Dear colleague,

Self-heating can slow the corrosion of an aluminium pad in humid air. The argument assumes that the vapour pressure at the pad equals that of the air. Corrosion consumes water, however, and this water must cross the encapsulant. Here is what that does to the slowing.

**Where the assumption enters**

Let $T$ be the die temperature, $k$ Boltzmann's constant and $p_s$ the vapour pressure in local equilibrium with the encapsulant at the pad. The Peck rate is

$$r=B\left[\frac{p_s}{p_{\rm sat}(T)}\right]^n e^{-E_a/kT}.$$

For an ideal vapour, a liquid of negligible molecular volume and a constant latent heat $L$ per molecule, the Clausius–Clapeyron equation gives $p_{\rm sat}\propto e^{-L/kT}$. Hence

$$r=K(T)\,p_s^n,\qquad K\propto e^{-E_0/kT},\qquad E_0=E_a-nL.$$

Setting $p_s=p_a$, the fixed ambient vapour pressure, makes $E_0$ the effective activation energy, defined as $E=-d\ln r/d(1/kT)$. If $nL>E_a$, then $E_0<0$ and heating slows corrosion.

**Letting the pad draw down its water**

Suppose that corrosion takes up $\nu r$ water molecules per unit area and time, with $\nu$ constant. The encapsulant supplies $G(p_a-p_s)$, where its permeance $G\propto e^{-E_G/kT}$ is independent of pressure. I take the encapsulant to be at the die temperature, so that the temperature step lies in the surrounding air, and I neglect any vapour-pressure drop in that air.

With $y=p_s/p_a$, the steady-state balance is

$$\delta y^n=1-y,\qquad \delta=\frac{\nu K p_a^n}{G p_a}.$$

Thus $\delta$ compares the uptake at full ambient pressure with the largest possible supply. To first order, $y=1-\delta$, and the rate is reduced by the factor $y^n=1-n\delta$.

Now compare a die at the air temperature $T_0$ with one at $T_1$. Let $A_0=K(T_1)/K(T_0)$ be the rate ratio without drawdown, and let $g=G(T_1)/G(T_0)$. Since $\delta_1=\delta_0A_0/g$, the corrected ratio is

$$\boxed{A=\frac{r(T_1)}{r(T_0)}\simeq A_0\left[1+n\delta_0\left(1-\frac{A_0}{g}\right)\right]}$$

When $A_0<1$ and $g\ge1$, the correction is positive. The cooler pad corrodes faster and depletes its own water more, so drawdown weakens the benefit of heating.

**Size for your pad**

The air is at 85 °C and 85 % RH, the die is 10 K warmer, $n=$ 3 and $E_a=$ 0.8 eV. For the model I assume $L=$ 0.43 eV, $E_G=$ 0.1 eV and $\delta_0=$ 0.05. The numbers below therefore belong to this model.

| Quantity | Value |
|---|---:|
| $E_0$ | −0.490 eV |
| RH at the heated pad, without drawdown | 58.2 % |
| Rate ratio $A_0$, without drawdown | 0.650 |
| Rate ratio $A$, first correction | 0.689 |
| Rate ratio $A$, full root of the balance | 0.684 |

The first correction raises the rate ratio by 6.1 %; solving the balance in full raises it by 5.2 %. Heating still slows the corrosion, but by less than the uniform-pressure argument predicts.

**When the reversal disappears**

The same balance shows how much drawdown the effect can survive. Put $s=(1-y)/y$ and differentiate the logarithm of the balance with respect to $1/kT$:

$$\frac{d\ln y}{d(1/kT)}=\frac{s(E_0-E_G)}{1+ns}.$$

Since $r=K p_a^n y^n$, the effective activation energy becomes

$$E=E_0-n\frac{d\ln y}{d(1/kT)}=\frac{E_0+nsE_G}{1+ns}.$$

At the air temperature this gives −0.419 eV in the model, compared with −0.490 eV without drawdown. For strong drawdown, $ns\to\infty$, it tends to $E_G$: supply then controls the rate, and heating helps the supply if $E_G>0$.

For $E_0<0<E_G$, the sign changes at

$$y_*=\frac{nE_G}{nE_G-E_0}.$$

Here $y_*=$ 0.380. A small temperature rise slows corrosion while the pad retains more than this fraction of the ambient vapour pressure, and speeds it below that fraction.

You can test this without measuring $p_s$. Compare the encapsulated pad with a bare one at the same die temperature and ambient vapour pressure, with the same $K$ and with $p_s=p_a$ at the bare surface. Their rate ratio is $\rho=y^n$, so

$$y=\rho^{1/n},\qquad \delta=\frac{1-\rho^{1/n}}{\rho}.$$

For the assumed $\delta_0$, the model predicts $\rho=$ 0.874 at the air temperature. The sign change lies at $\rho=$ 0.055. A measured $\rho$ therefore replaces my assumed $\delta_0$ and, given $E_0$ and $E_G$, tells you on which side of the reversal your package sits.

For which measured $\rho$ does a small temperature rise still slow corrosion? The figure shows $E$ against $\rho$ for $n=$ 3, $E_0=$ −0.490 eV and $E_G=$ 0.1 eV: to the right of the sign change $E$ is negative and heating slows corrosion, while to the left it is positive and heating speeds it. The assumed $\delta_0$ places the pad on the right, where heating still helps.

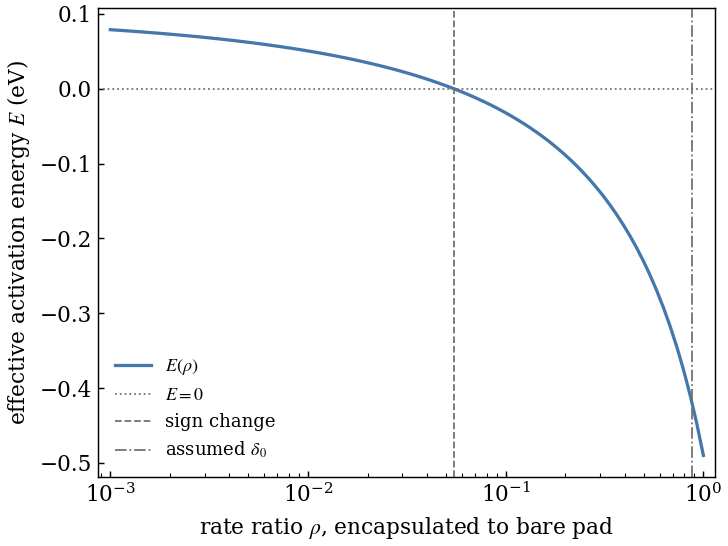

